Effective field for an electron swarm in crossed electric and magnetic fields

Result

Let a uniform electric field of magnitude E stand perpendicular to a uniform magnetic field B, and let the momentum-transfer collision frequency ν be independent of electron energy. With ωc = eB/m:

  (a) The isotropic part f0 of the electron velocity distribution equals the one without magnetic field at the effective field
      E_eff = E ν / √(ν² + ωc²).
  (b) The drift velocity has magnitude
      W = eE / (m √(ν² + ωc²)).
  (c) The drift makes the angle θ = arctan(ωc/ν) with the electric force.

The premises come first, then the derivation, a second route through free flights, and a numerical case.

1. Conventions and premises

The electron has charge −e, with e > 0, and mass m. The magnetic field points along +z. The electric field points along −x, so the electric force on an electron is eE along +x. Define

  a = eE/m,  ωc = eB/m,

both positive. The Lorentz force then gives the equations of motion between collisions:

  dv_x/dt = a − ωc v_y,  dv_y/dt = ωc v_x,  dv_z/dt = 0.   (1)

The speed is v, and a prime denotes d/dv. The derivation uses these premises:

  P1. The swarm is steady and spatially uniform, with electron density n. Collisions conserve the number of electrons.
  P2. The velocity distribution f is represented by two terms, an isotropic one and one linear in the direction of the velocity:
      f = f0(v) + [v_x p(v) + v_y q(v) + v_z r(v)] / v.   (2)
      Angular harmonics of second and higher order are set to zero.
  P3. The gas is isotropic and at rest. Collisions turn f0 into an isotropic rate of change C0[f0], which may contain elastic and inelastic processes. They turn the directional term of (2) into −ν times itself.
  P4. ν does not depend on v. Neither ν nor C0 depends on E or B.
  P5. f0 is smooth at v = 0 and falls off fast enough that v³f0 and v²f0′ vanish as v → ∞. For a given n and a given field without B, the equation for f0 has one physical solution.

2. The kinetic equation

In a steady uniform swarm, the Boltzmann equation balances the flow through velocity space against collisions. With the accelerations (1) it reads

  a ∂f/∂v_x + ωc (v_x ∂f/∂v_y − v_y ∂f/∂v_x) = C[f].   (3)

The plan is to insert (2) and to collect the isotropic terms and the terms linear in direction separately. They must balance separately because they are different angular harmonics.

The magnetic term. For a function of speed alone, ∂/∂v_x gives v_x/v times its derivative, and ∂/∂v_y gives v_y/v times its derivative. The two contributions in the magnetic bracket cancel. Therefore the magnetic field does not act directly on f0, and in the directional term it acts on the factors v_x and v_y alone. It turns v_x into −ωc v_y and v_y into ωc v_x. The result is

  ωc (v_x q − v_y p) / v,   (4)

which is again linear in direction.

The electric term acting on f0. This gives

  a (v_x/v) f0′,   (5)

also linear in direction.

The electric term acting on the directional part. The product rule gives

  a { p/v + (v_x/v) [v_x (p/v)′ + v_y (q/v)′ + v_z (r/v)′] }.

Average this over all directions at fixed speed. The average of v_x² is v²/3, and the averages of v_x v_y and v_x v_z are zero. What remains is

  a [p/v + (v/3)(p/v)′] = a [p′/3 + 2p/(3v)] = (a/(3v²)) (v²p)′.   (6)

The part removed by averaging consists of second-order harmonics, which P2 discards.

3. Solving for the directional part

Collect the coefficients of v_x/v, v_y/v and v_z/v from (4) and (5), and set them equal to the collision terms of P3:

  a f0′ + ωc q = −ν p,
  −ωc p = −ν q,
  0 = −ν r.

The third line gives r = 0, and the second gives q = (ωc/ν) p. Substitution into the first gives

  p (ν + ωc²/ν) = −a f0′.

Hence

  p = −a ν f0′ / (ν² + ωc²),   (7)
  q = −a ωc f0′ / (ν² + ωc²).   (8)

The component p lies along the electric force. The component q is perpendicular to both fields and is produced by the magnetic rotation of p.

4. The effective field

The isotropic balance contains the electric contribution (6) and the collision term C0[f0]. Inserting (7) gives

  −(1/(3v²)) d/dv { v² [a² ν/(ν² + ωc²)] f0′ } = C0[f0].   (9)

Without magnetic field, and with an electric field E_eff, the same equation reads

  −(1/(3v²)) d/dv { v² [(eE_eff/m)²/ν] f0′ } = C0[f0].   (10)

The right-hand sides are the same operator by P4. The left-hand sides coincide when the square brackets are equal:

  (eE_eff/m)²/ν = (eE/m)² ν/(ν² + ωc²).

Multiplying by ν(m/e)² and taking the positive root gives

  E_eff = E ν / √(ν² + ωc²).   (11)

Since ν is constant, this is one number for all speeds. Equations (9) and (10) are then the same equation for f0, and by P5 they have the same solution at the same density. This proves (a). No explicit form of C0 was needed, so the result covers any mixture of elastic and inelastic energy losses that satisfies the premises.

The place where constancy of ν enters is now visible. If ν varied with v while B was nonzero, equality of the brackets would require a different E_eff at different speeds, and a single constant field could not make the brackets equal throughout.

5. The drift velocity

The density and the x component of the drift are

  n = 4π ∫₀^∞ v² f0 dv,
  W_x = (1/n) ∫ v_x f d³v = (4π/(3n)) ∫₀^∞ v³ p dv.

In the second line f0 drops out by symmetry, and the factor 1/3 is the directional average of v_x²/v². Insert (7) and integrate by parts. The boundary term v³f0 vanishes at both ends, so

  ∫₀^∞ v³ f0′ dv = −3 ∫₀^∞ v² f0 dv = −3n/(4π).

This gives W_x. The same calculation with q from (8) gives W_y:

  W_x = a ν/(ν² + ωc²),  W_y = a ωc/(ν² + ωc²),  W_z = 0.   (12)

The shape of f0 has dropped out because ν is constant. The magnitude follows from

  W² = W_x² + W_y² = a² (ν² + ωc²)/(ν² + ωc²)² = a²/(ν² + ωc²),

which is (b). Both components are positive and W_y/W_x = ωc/ν, which gives (c). The drift is turned from the electric force towards +y. This is the direction of the vector product E × B, since E points along −x and B along +z.

Three consequences follow:

  • Combining (11) with (b) gives W = eE_eff/(mν). The drift speed therefore also equals that of the field-free-of-B swarm at E_eff. The directions differ by θ.
  • The mean power from the electric field is eE W_x = mνW² = e²E_eff²/(mν) per electron. It equals the power delivered by E_eff without B.
  • For ν/ωc → 0 the components become W_x → 0 and W_y → a/ωc = E/B. For ωc → 0 they become W_x = a/ν and W_y = 0.

6. A second route: free flights

The drift and the power can also be obtained by following electrons between collisions. For this route, assume that each electron collides at the constant rate ν whatever its velocity, and that its direction after a collision is random and isotropic. The mean velocity after a collision is then zero, so ν is also the momentum-transfer frequency. The expansion (2) is not used.

The solution of (1) is the initial velocity rotated about z by the angle ωc t, plus a velocity u(t) that starts from zero:

  u_x = (a/ωc) sin ωc t,  u_y = (a/ωc)(1 − cos ωc t).

At a given moment, the time t since the last collision has the probability density ν exp(−νt). The rotated initial velocity averages to zero because it is isotropic. The drift is the average of u:

  W_x = (a/ωc) · νωc/(ν² + ωc²) = aν/(ν² + ωc²),
  W_y = (a/ωc) · [1 − ν²/(ν² + ωc²)] = aωc/(ν² + ωc²).

These are the components (12).

The duration of a complete flight has the same density ν exp(−νt). The cross term between the initial velocity and u averages to zero in the kinetic energy, so the mean energy gained per flight is

  ⟨m u²/2⟩ = (m a²/ωc²) ⟨1 − cos ωc t⟩ = m a²/(ν² + ωc²) = mW².   (13)

Without B, an electron in the field E_eff has u = (eE_eff/m) t. Since ⟨t²⟩ = 2/ν², its mean gain is (eE_eff)²/(mν²), which equals (13) by (11). The magnetic field bends each flight and reduces the energy gained between collisions, and E_eff is the field that gives this reduced gain on straight acceleration.

7. Numerical case: hydrogen at 1 Torr and 50 mT

Take hydrogen gas at 300 K in a perpendicular electric field of 20 V/cm. The collision frequency is modelled as ν = kN, with N the number density of molecules and an assumed, energy-independent rate coefficient k = 10⁻¹³ m³/s. The numbers below are those of this model.

The ideal gas law gives

  N = pressure/(k_B T) = 3.22 × 10²² m⁻³.

The two frequencies are

  ν = kN = 3.22 × 10⁹ s⁻¹,
  ωc = eB/m = 8.79 × 10⁹ s⁻¹,

with ratio ωc/ν = 2.73. The effective field from (11) is

  E_eff = 6.87 V/cm,

or 34.4 percent of the applied field. The isotropic distribution f0 in the model is therefore that of a swarm without magnetic field at E_eff.

The drift speed and angle are

  W = 3.76 × 10⁴ m/s,
  θ = 69.9 degrees,

with components

  W_x = 1.29 × 10⁴ m/s along the electric force,
  W_y = 3.53 × 10⁴ m/s along E × B.

Because ωc exceeds ν here, the component along E × B is the larger one. The mean energy gained per free flight, from (13), is mW² = 8.02 meV. Without the magnetic field, the same electric field would give 67.9 meV per flight.

As the magnetic field grows, the drift along the electric force falls steadily, while the drift along E × B rises to a maximum at ωc = ν, where B is 18.3 mT and the two components are equal. The curves show both components and the magnitude W against B for the model gas at 1 Torr and 300 K, with the electric field held at 20 V/cm and k at 10⁻¹³ m³/s. Since W = eE_eff/(mν) with ν fixed, the curve of W also shows how the effective field decreases.

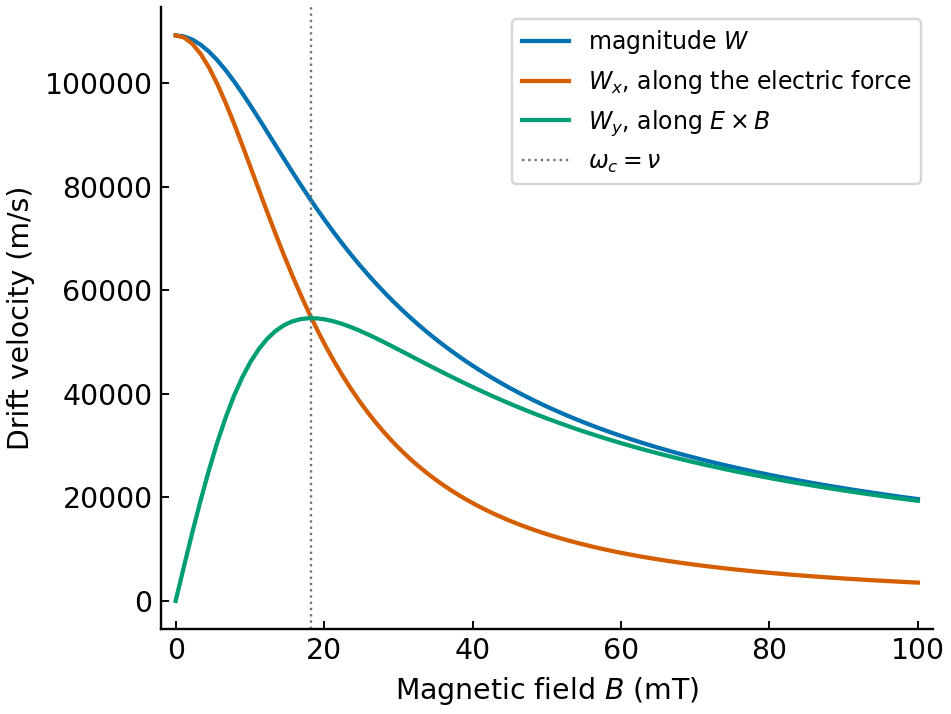

